# Continuous Mott transition to a spinon Fermi surface

**Problem.** A half-filled two-dimensional metal is driven at fixed filling into a Mott insulator whose spinons keep a Fermi surface. Derive the critical behaviour of the charge gap, the effective mass, the quasiparticle residue, the electron spectral function and the resistivity. Evaluate the results for a model of a pressure-tuned organic layer.

## Premises and conventions

We work at $T=0$ and set $\hbar=1$ until Step 8. Imaginary frequencies are written $\Omega$, and real frequencies $\omega$ are measured from the Fermi level. A fermion Green function is $G=1/(i\Omega-\epsilon_k-\Sigma)$, with spectral function $A=-\mathrm{Im}\,G^R/\pi$.

**P1. Model.** The system is a triangular-lattice Hubbard layer without disorder, with one electron per site:

$$H=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\mathrm{h.c.}\right)+\frac U2\sum_i(n_i-1)^2 .$$

The control parameter is $g=U/t$. We write $\delta=(g-g_c)/g_c$, so that $\delta<0$ is the metal.

**P2. Saddle point.** The slave-rotor saddle point of Step 1 is uniform and free of flux, pairing and density-wave order. The spinon band is taken as parabolic, with mass $m$, density $n=k_F^2/2\pi$ and velocity $v_F=k_F/m$. The gauge field is treated as noncompact.

**P3. Rotor fixed point.** Taken alone, the rotor has a continuous transition governed by the three-dimensional XY fixed point, and scaling holds there. Its exponents satisfy $\nu>2/3$ and $0<\eta<1$.

**P4. Approximations.** The gauge field has a Gaussian action whose kernel is the sum of the spinon and rotor responses, with a momentum cutoff $\Lambda\ll k_F$. The spinon self-energy contains one gauge propagator. The electron Green function is the product of the spinon and rotor Green functions in space and time. Asymptotic forms are taken to leading logarithmic order.

## Step 1. Rotor, spinon and gauge field

Introduce on each site an angle $\theta_i$ and its conjugate integer $L_i$, with $[\theta_i,L_j]=i\delta_{ij}$, and write

$$c_{i\sigma}=b_if_{i\sigma},\qquad b_i=e^{-i\theta_i},\qquad L_i=\sum_\sigma f^\dagger_{i\sigma}f_{i\sigma}-1 .$$

The operator $b_i$ lowers $L_i$ by one and $f_{i\sigma}$ lowers the spinon number by one, so their product preserves the constraint. The interaction becomes $(U/2)\sum_iL_i^2$. The electron is unchanged by the local transformation $f_i\to e^{i\chi_i}f_i$, $b_i\to e^{-i\chi_i}b_i$.

Decoupling the hopping term gives the spinons the amplitude $t\langle b_i^\dagger b_j\rangle$ and the rotors the amplitude $t\sum_\sigma\langle f^\dagger_{i\sigma}f_{j\sigma}\rangle$. The phase of these bond fields is a vector potential $\mathbf a$, and the fluctuation of the multiplier that enforces the constraint is a scalar potential $a_0$.

At fixed half filling $\langle L_i\rangle=0$. The saddle-point rotor Hamiltonian is then invariant under $L\to-L$, $\theta\to-\theta$, which forbids a term $b^*\partial_\tau b$. The gauge-invariant continuum Lagrangian is

$$\begin{aligned}\mathcal L={}&\bar f_\sigma\Big[\partial_\tau-ia_0-\mu+\frac{(-i\nabla-\mathbf a)^2}{2m}\Big]f_\sigma+w|b|^2\bar f_\sigma f_\sigma\\&+|(\partial_\tau+ia_0)b|^2+v_b^2|(\nabla+i\mathbf a-i\mathbf a_{\rm ex})b|^2+r|b|^2+u|b|^4 .\end{aligned}\tag{1}$$

Here $v_b$ is the rotor velocity, $r-r_c\propto\delta$, and $\mathbf a_{\rm ex}$ is the external vector potential multiplied by the electron charge. The normalisation of the coarse-grained $b$ is absorbed in the amplitudes $B_0$ and $C$ below. We use the gauge $\nabla\cdot\mathbf a=0$.

For $\delta<0$ the rotor condenses, $c_\sigma$ contains the piece $\langle b\rangle f_\sigma$, and the spinon Fermi surface is an electron Fermi surface. For $\delta>0$ the rotor is gapped while the spinon band remains half filled.

## Step 2. Scaling of the rotor alone

Without the gauge field and $w$, the rotor action is isotropic in the three coordinates $(v_b\tau,\mathbf r)$. Let $p=\sqrt{q^2+\Omega^2/v_b^2}$. By P3 the correlation length is $\xi\propto|\delta|^{-\nu}$, and three scaling dimensions follow.

- The critical correlator of $b$ decays with distance as the power $-(1+\eta)$, so $b$ has dimension $(1+\eta)/2$.
- The field $\delta$ has dimension $1/\nu$ and multiplies $\int d^3x\,|b|^2$, so $|b|^2$ has dimension $3-1/\nu$.
- The conserved charge $\int d^2r\,J_0$ is a pure number, so the current $J_\mu$ has dimension 2.

An energy scales as $v_b/\xi$ and the condensate as $\xi^{-(1+\eta)/2}$. The rotor gap for $\delta>0$ and the condensate for $\delta<0$ are therefore

$$\Delta=\Delta_0\,\delta^{\nu},\qquad|\langle b\rangle|^2=B_0|\delta|^{2\beta},\qquad\beta=\frac{\nu(1+\eta)}2 .\tag{2}$$

The Fourier transform of the critical correlator has degree $(1+\eta)-3$ in $p$:

$$G_b(q,i\Omega)=C\,(\Omega^2+v_b^2q^2)^{\eta/2-1}.\tag{3}$$

Define a transverse response kernel by the action $\frac12\int\frac{d^2q\,d\Omega}{(2\pi)^3}\,\Pi\,|a_T|^2$. The rotor kernel is a current correlator of dimension $2\cdot2-3=1$, so

$$\Pi_b=\begin{cases}K=K_0|\delta|^\nu,&\delta<0,\ p\xi\ll1,\\ \sigma_0\sqrt{\Omega^2+v_b^2q^2},&\delta=0,\\ \text{const}\times(\Omega^2+v_b^2q^2)/\Delta,&\delta>0,\ p\xi\ll1.\end{cases}\tag{4}$$

The first line is the stiffness of the condensate. The third follows because a gapped, gauge-invariant response is analytic and vanishes at $p=0$. Charge conservation fixes the normalisation of $J_\mu$, so $\sigma_0$ is a pure number belonging to the fixed point. In the metal the static kernel joins the first two lines:

$$\Pi_b(q,0)=K\,\Phi(\sigma_0v_bq/K),\qquad\Phi(0)=1,\qquad\Phi(x)/x\to1\ \ (x\to\infty).\tag{5}$$

## Step 3. Landau damping of the gauge field

The spinon density of states for both spins is $N_0=k_F/\pi v_F$. Let $\phi$ be the angle between $\mathbf k$ and $\mathbf q$, so that the transverse velocity is $v_F\sin\phi$. For $q\ll k_F$ the diamagnetic term $n/m=N_0v_F^2\langle\sin^2\phi\rangle$ and the particle-hole bubble add to

$$\Pi_f=N_0v_F^2\left\langle\sin^2\phi\left[1-\frac{v_Fq\cos\phi}{v_Fq\cos\phi-i\Omega}\right]\right\rangle=N_0v_F^2\left\langle\frac{s^2\sin^2\phi}{s^2+\cos^2\phi}\right\rangle ,$$

where $s=|\Omega|/v_Fq$ and the part odd in $\cos\phi$ has averaged to zero. Write $\sin^2\phi=(1+s^2)-(s^2+\cos^2\phi)$ and use $\langle(s^2+\cos^2\phi)^{-1}\rangle=1/(s\sqrt{1+s^2})$. This gives the transverse kernel, and the bubble without velocity factors gives the kernel of $a_0$:

$$\Pi_f=\frac{k_Fv_F}{\pi}\,s\left(\sqrt{1+s^2}-s\right),\qquad\Pi_{00}=N_0\left(1-\frac{s}{\sqrt{1+s^2}}\right).\tag{6}$$

For $s\to\infty$, $\Pi_f\to n/m$. For $s\ll1$, $\Pi_f=\gamma|\Omega|/q$ with $\gamma=k_F/\pi$, which is Landau damping. The static spinon kernel is of order $q^2$ and drops out against $\sigma_0v_bq$ as $q\to0$. For $|\Omega|\ll v_Fq,\ v_bq$ the transverse propagator is thus

$$D(q,\Omega)=\frac1{\gamma|\Omega|/q+\Pi_b(q,0)} .\tag{7}$$

## Step 4. The rotor decouples

Scale $\Omega$ and $q$ together, as the XY fixed point requires. The spinon kernels (6) depend on $s$ alone and have degree zero, whereas $\Pi_b$ has degree one. At small $p$ the spinon kernels dominate, and the gauge propagators have degree zero.

Integrating out the gauge field and the spinons then adds to the rotor action terms $\int d^3p\,W\,|O(p)|^2$, with $W$ of degree zero. If $O$ has dimension $d_O$, such a term has the renormalisation-group eigenvalue $y=3-2d_O$. The gauge field couples to $O=J_\mu$, and the coupling $w$ involves $O=|b|^2$:

$$y_J=3-4=-1,\qquad y_w=3-2\left(3-\frac1\nu\right)=\frac2\nu-3 .\tag{8}$$

The first is negative, and the second is negative because $\nu>2/3$. The average of the term $\mathbf a^2|b|^2$ shifts $r_c$.

The kernels (6) vanish in two directions of frequency-momentum space, which need a separate check. At large $s$, $\Pi_{00}\to N_0/2s^2$. The continuity equation attaches a factor $q^2/\Omega^2$ to the rotor density correlations, so the induced interaction between longitudinal currents tends to the finite value $2/N_0v_F^2$.

At small $s$, $\Pi_f$ vanishes. The sector $|\Omega|<v_0q$, with a fixed velocity $v_0\ll v_F,v_b$, enters rotor diagrams at $\delta=0$ with the weight

$$\int_0^{v_0q}d\Omega\,D=\frac q\gamma\ln\left(1+\frac{\gamma v_0}{\sigma_0v_bq}\right).$$

Without damping this weight would be the constant $v_0/\sigma_0v_b$, a marginal coupling. With damping it vanishes as $q\ln(1/q)$.

The XY fixed point is therefore stable against weak coupling to the spinons and the gauge field, and (2) to (5) hold in the coupled theory. Adding an electron to the insulator costs one rotor quantum and a spinon at the Fermi surface, so the charge gap is $\Delta\propto\delta^\nu$.

## Step 5. Spinon self-energy

Resolve $\mathbf q$ into $q_\parallel$ along the Fermi velocity and $q_\perp$ along the Fermi surface. For $|q_\parallel|\ll|q_\perp|$ the transverse vertex is $v_F$, and

$$\Sigma(i\Omega)=v_F^2\int\frac{d^2q\,d\Omega'}{(2\pi)^3}\,D(q_\perp,\Omega')\,G_f(\mathbf k+\mathbf q,i\Omega+i\Omega').$$

The $q_\parallel$ integral of $G_f$ is $-(i\pi/v_F)\,\mathrm{sgn}(\Omega+\Omega')$, independent of the distance of $k$ from $k_F$. Since $D$ is even in $\Omega'$, the regions $|\Omega'|>\Omega$ cancel for $\Omega>0$, leaving $2\int_0^\Omega d\Omega'$. The two signs of $q_\perp$ supply another factor 2:

$$\Sigma(i\Omega)=-\frac{iv_F}{2\pi^2}\int_0^\Omega d\Omega'\int_0^\Lambda dq\,D(q,\Omega').\tag{9}$$

The static propagator of $a_0$ is the constant $1/N_0$. It yields no logarithm, and its effect is absorbed in $m$.

**At the critical point**, (4) and (7) give

$$\int_0^\Lambda\frac{q\,dq}{\gamma\Omega'+\sigma_0v_bq^2}=\frac1{2\sigma_0v_b}\ln\left(1+\frac{E_0}{\Omega'}\right),\qquad E_0=\frac{\sigma_0v_b\Lambda^2}{\gamma}.$$

For $\Omega\ll E_0$ the frequency integral gives

$$\Sigma(i\Omega)=-i\lambda\Omega\left[\ln\frac{E_0}{\Omega}+1\right],\qquad\lambda=\frac{v_F}{4\pi^2\sigma_0v_b}.\tag{10}$$

The logarithm comes from $\sqrt{\gamma\Omega/\sigma_0v_b}\ll q_\perp\ll\Lambda$. In this range $\Omega/q_\perp\to0$, and $q_\parallel\sim\Omega/v_F+q_\perp^2/k_F$ is much smaller than $q_\perp$. This justifies both (7) and the vertex used.

**In the insulator** the static kernel is proportional to $q^2$. Rescaling $q$ by $\Omega'^{1/3}$ in (9) makes the inner integral proportional to $\Omega'^{-1/3}$, so $\Sigma\propto\Omega^{2/3}$. This vanishes at $\Omega=0$, and $G_f$ remains singular at $k_F$: the insulator has a spinon Fermi surface.

## Step 6. Mass and residue in the metal

For $\delta<0$ the stiffness keeps $D(q,0)$ finite. Insert (5) in (9), let $\Omega\to0$, and substitute $x=\sigma_0v_bq/K$:

$$\Sigma(i\Omega)=-2i\lambda\Omega\int_0^X\frac{dx}{\Phi(x)},\qquad X=\frac{\sigma_0v_b\Lambda}{K}\propto|\delta|^{-\nu}.$$

Because $\Sigma$ is linear in $\Omega$ and independent of $k$, the propagator is $G_f=Z_f/(i\Omega-Z_f\epsilon_k)$, with

$$\frac{m^*}{m}=\frac1{Z_f}=1+2\lambda\int_0^X\frac{dx}{\Phi(x)}\simeq2\lambda\nu\ln\frac1{|\delta|}.\tag{11}$$

The last form uses $\Phi(x)/x\to1$, so its coefficient does not depend on the shape of $\Phi$. The damping term of (7), evaluated at $x=1$, reaches $K$ at the frequency

$$E_{\rm FL}=\frac{K^2}{\gamma\sigma_0v_b}=\frac{E_0}{X^2}\propto|\delta|^{2\nu}.\tag{12}$$

The Fermi-liquid form (11) therefore holds below $E_{\rm FL}$.

By P4 the condensate contributes $|\langle b\rangle|^2G_f$ to the electron Green function. The electron pole has the mass $m^*$ and the residue

$$Z=|\langle b\rangle|^2Z_f\simeq\frac{B_0\,|\delta|^{2\beta}}{2\lambda\nu\ln(1/|\delta|)} .\tag{13}$$

## Step 7. The critical Fermi surface

At $\delta=0$ the condensate vanishes. The product of Green functions in P4 becomes, for $\omega>0$, the convolution

$$A(\mathbf k,\omega)=\int\frac{d^2q}{(2\pi)^2}\int_0^\omega d\varepsilon\,A_f(\mathbf k+\mathbf q,\varepsilon)\,A_b(q,\omega-\varepsilon).\tag{14}$$

Continuing (3) with $i\Omega\to\omega+i0$ gives the rotor weight $A_b=\mathrm{Im}\,G_b^R/\pi$. It is zero for $0<\omega<v_bq$, and above this threshold

$$A_b(q,\omega)=\frac C\pi\sin\frac{\pi\eta}2\,(\omega^2-v_b^2q^2)^{\eta/2-1}.$$

The same continuation of (10) gives, to leading logarithmic order,

$$G_f^R=\frac1{\omega\,\ell(\omega)-\epsilon_k+i\pi\lambda|\omega|/2},\qquad\ell(\omega)=\lambda\ln\frac{E_0}{|\omega|}.$$

The ratio of width to energy is $\pi/[2\ln(E_0/|\omega|)]$, which tends to zero. To this order the spinon is a pole of weight $1/\ell$ and velocity $v^*=v_F/\ell$. The spinon energies in (14) are of order $\omega/\ell$. Evaluating $\ell$ at $\omega$ instead changes it by a term of order $\lambda\ln\ell$, which is subleading.

At $k=k_F$ we thus have $A_f=\ell^{-1}\delta(\varepsilon-v^*q_\parallel)$. The curvature term $q_\perp^2/2k_F$ is of order $\omega^2$ and drops out against $q_\parallel\sim\omega$. The condition $\varepsilon>0$ selects the half plane $q_\parallel>0$. Since $v^*/v_b\to0$, we may put $\omega-\varepsilon\to\omega$ in $A_b$, and the domain becomes a half disc:

$$A(k_F,\omega)=\frac{C\sin(\pi\eta/2)}{\pi\ell}\,\frac{\pi}{(2\pi)^2}\int_0^{\omega/v_b}q\,dq\,(\omega^2-v_b^2q^2)^{\eta/2-1}.$$

The radial integral is $\omega^\eta/\eta v_b^2$. Spinon holes give the same expression for $\omega<0$, so

$$A(k_F,\omega)\simeq\frac{C\sin(\pi\eta/2)}{4\pi^2\eta\,v_b^2}\;\frac{|\omega|^\eta}{\lambda\ln(E_0/|\omega|)} .\tag{15}$$

For $k=k_F+\kappa$, the integral (14) requires $\varepsilon=v^*(\kappa+q_\parallel)>0$ and $\omega>\varepsilon+v_bq$. With the spinon treated as a pole, the weight starts at $\omega=v^*\kappa$ for $\kappa>0$ and at $\omega=v_b|\kappa|$ for $\kappa<0$. Both thresholds close at $k_F$, where (15) contains no delta function. The electron therefore has a sharp Fermi surface without a quasiparticle, which is what is meant by a critical Fermi surface.

## Step 8. The resistivity jump

By (1), the spinons respond to $\mathbf a$ and the rotor to $\mathbf a_{\rm ex}-\mathbf a$. For a uniform field the action of each frequency component is

$$S=\tfrac12\Pi_f\,a^2+\tfrac12\Pi_b\,(a_{\rm ex}-a)^2 .$$

The Gaussian integral sets $a=\Pi_ba_{\rm ex}/(\Pi_f+\Pi_b)$ and leaves $S=\frac12\Pi a_{\rm ex}^2$, with $\Pi^{-1}=\Pi_f^{-1}+\Pi_b^{-1}$. This is the Ioffe-Larkin rule. The sheet conductivity is $(e^2/\hbar)\Pi/\Omega$, with $\Pi$ expressed as a frequency, so the resistivities add:

$$\rho(i\Omega)=\frac\hbar{e^2}\left[\frac\Omega{\Pi_f}+\frac\Omega{\Pi_b}\right].$$

The limits are taken in the order $T=0$, $q\to0$, $\Omega\to0$. At $q=0$ the kernel $\Pi_f$ is a nonzero constant, so the spinon term vanishes with $\Omega$ at every $\delta$. By (4), the rotor term is $\Omega/K$ in the metal, $1/\sigma_0$ at the critical point, and proportional to $\Delta/\Omega$ in the insulator. Hence

$$\rho=\begin{cases}0,&\delta<0,\\ R\,h/e^2,&\delta=0,\\ \infty,&\delta>0,\end{cases}\qquad R=\frac1{2\pi\sigma_0}.\tag{16}$$

The critical value is independent of frequency and survives continuation to real $\omega$ unchanged. The jump from the metal to the critical point is universal in the sense that $\sigma_0$ belongs to the XY fixed point and contains none of $t$, $U$, $k_F$ or $v_b$.

## Result

Under P1 to P4, as $g\to g_c$ and $\omega\to0$,

$$\Delta\propto(g-g_c)^\nu,\qquad\frac{m^*}m\propto\ln\frac1{|\delta|},\qquad Z\propto\frac{|g-g_c|^{\nu(1+\eta)}}{\ln(1/|\delta|)},\qquad A(k_F,\omega)\propto\frac{|\omega|^\eta}{\ln(E_0/|\omega|)} .$$

The gap refers to the insulator, $m^*$ and $Z$ to the metal, and $A$ to the critical point, where the sheet resistivity jumps by $Rh/e^2$. The powers come from the rotor and the logarithms from the gauge dressing of the spinon.

## Numerical illustration

Take a model layer standing for $\kappa$-(ET)$_2$Cu$_2$(CN)$_3$ under a pressure $P$, and suppose that it obeys P1 to P4. All the following parameters are assumed, so the results are those of the model and not of the compound.

- Fixed-point numbers: $\nu=$ 0.67, $\eta=$ 0.04 and $R=$ 3.
- Lattice constant $d=$ 1 nm and cutoff $\Lambda=$ 0.5 nm$^{-1}$.
- Velocities $v_F=$ 50000 m/s and $v_b=$ 50000 m/s.
- Amplitudes $\Delta_0=$ 10 meV, $K_0=$ 4 meV and $B_0=$ 1.
- Pressure dependence $\delta=-(P-P_c)/P_0$, with $P_0=$ 1000 MPa.
- Crossover function $\Phi(x)=1+x$, for which (11) gives $m^*/m=1+2\lambda\ln(1+X)$.

One electron per site means $n=2/(\sqrt3\,d^2)$, so $k_F=$ 2.69 nm$^{-1}$. The exponents give $2\beta=$ 0.697 and $y_w=$ −0.0149, which is negative as Step 4 requires. Equations (16) and (10) give $\sigma_0=$ 0.0531 and $\lambda=$ 0.477. With $\hbar$ restored, $X=\hbar\sigma_0v_b\Lambda/K$ and $E_0=\hbar\sigma_0v_b\Lambda^2/\gamma=$ 0.509 meV.

The table evaluates (2), (11), (12) and (13) at three distances from the critical pressure. The gap refers to $P<P_c$, and the last three columns to $P>P_c$.

| $\lvert P-P_c\rvert$ (MPa) | $\Delta$ (meV) | $m^*/m$ | $Z$ | $E_{\rm FL}$ (meV) |
|---|---|---|---|---|
| 10 | 0.457 | 2.67 | 0.0151 | 0.0223 |
| 1 | 0.0977 | 4.01 | 0.00203 | 0.00102 |
| 0.1 | 0.0209 | 5.45 | 3.00 × 10⁻⁴ | 4.67 × 10⁻⁵ |

Between the last two rows $m^*/m$ grows by 1.44, compared with the asymptotic increase per decade $2\lambda\nu\ln10=$ 1.47. Over the same interval $Z$ falls by a factor of 6.76. When the pressure is lowered to $P_c$, the zero-temperature sheet resistivity of the model layer jumps from zero to $Rh/e^2=$ 7.74 × 10⁴ Ω.

Step 6 gives a logarithmically divergent mass, and the figure compares the full form of (11) for $\Phi(x)=1+x$ with its leading logarithm on the metallic side, for $\lambda=$ 0.477, $\nu=$ 0.67 and the other parameters above. As $P\to P_c$ the two curves become parallel and rise by 1.47 per decade, a slope that does not depend on the shape of $\Phi$. The leading logarithm then lies above the full form by the constant 0.45.

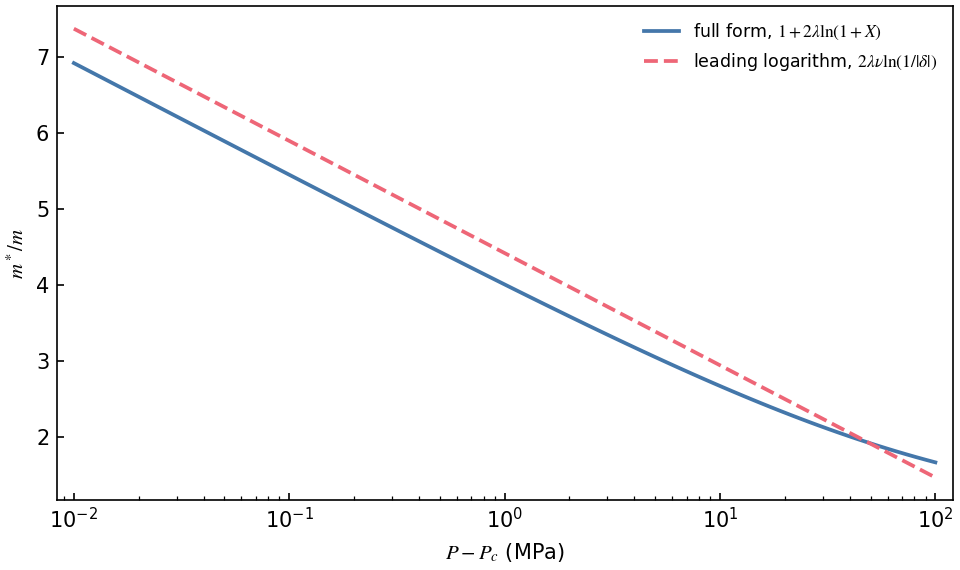

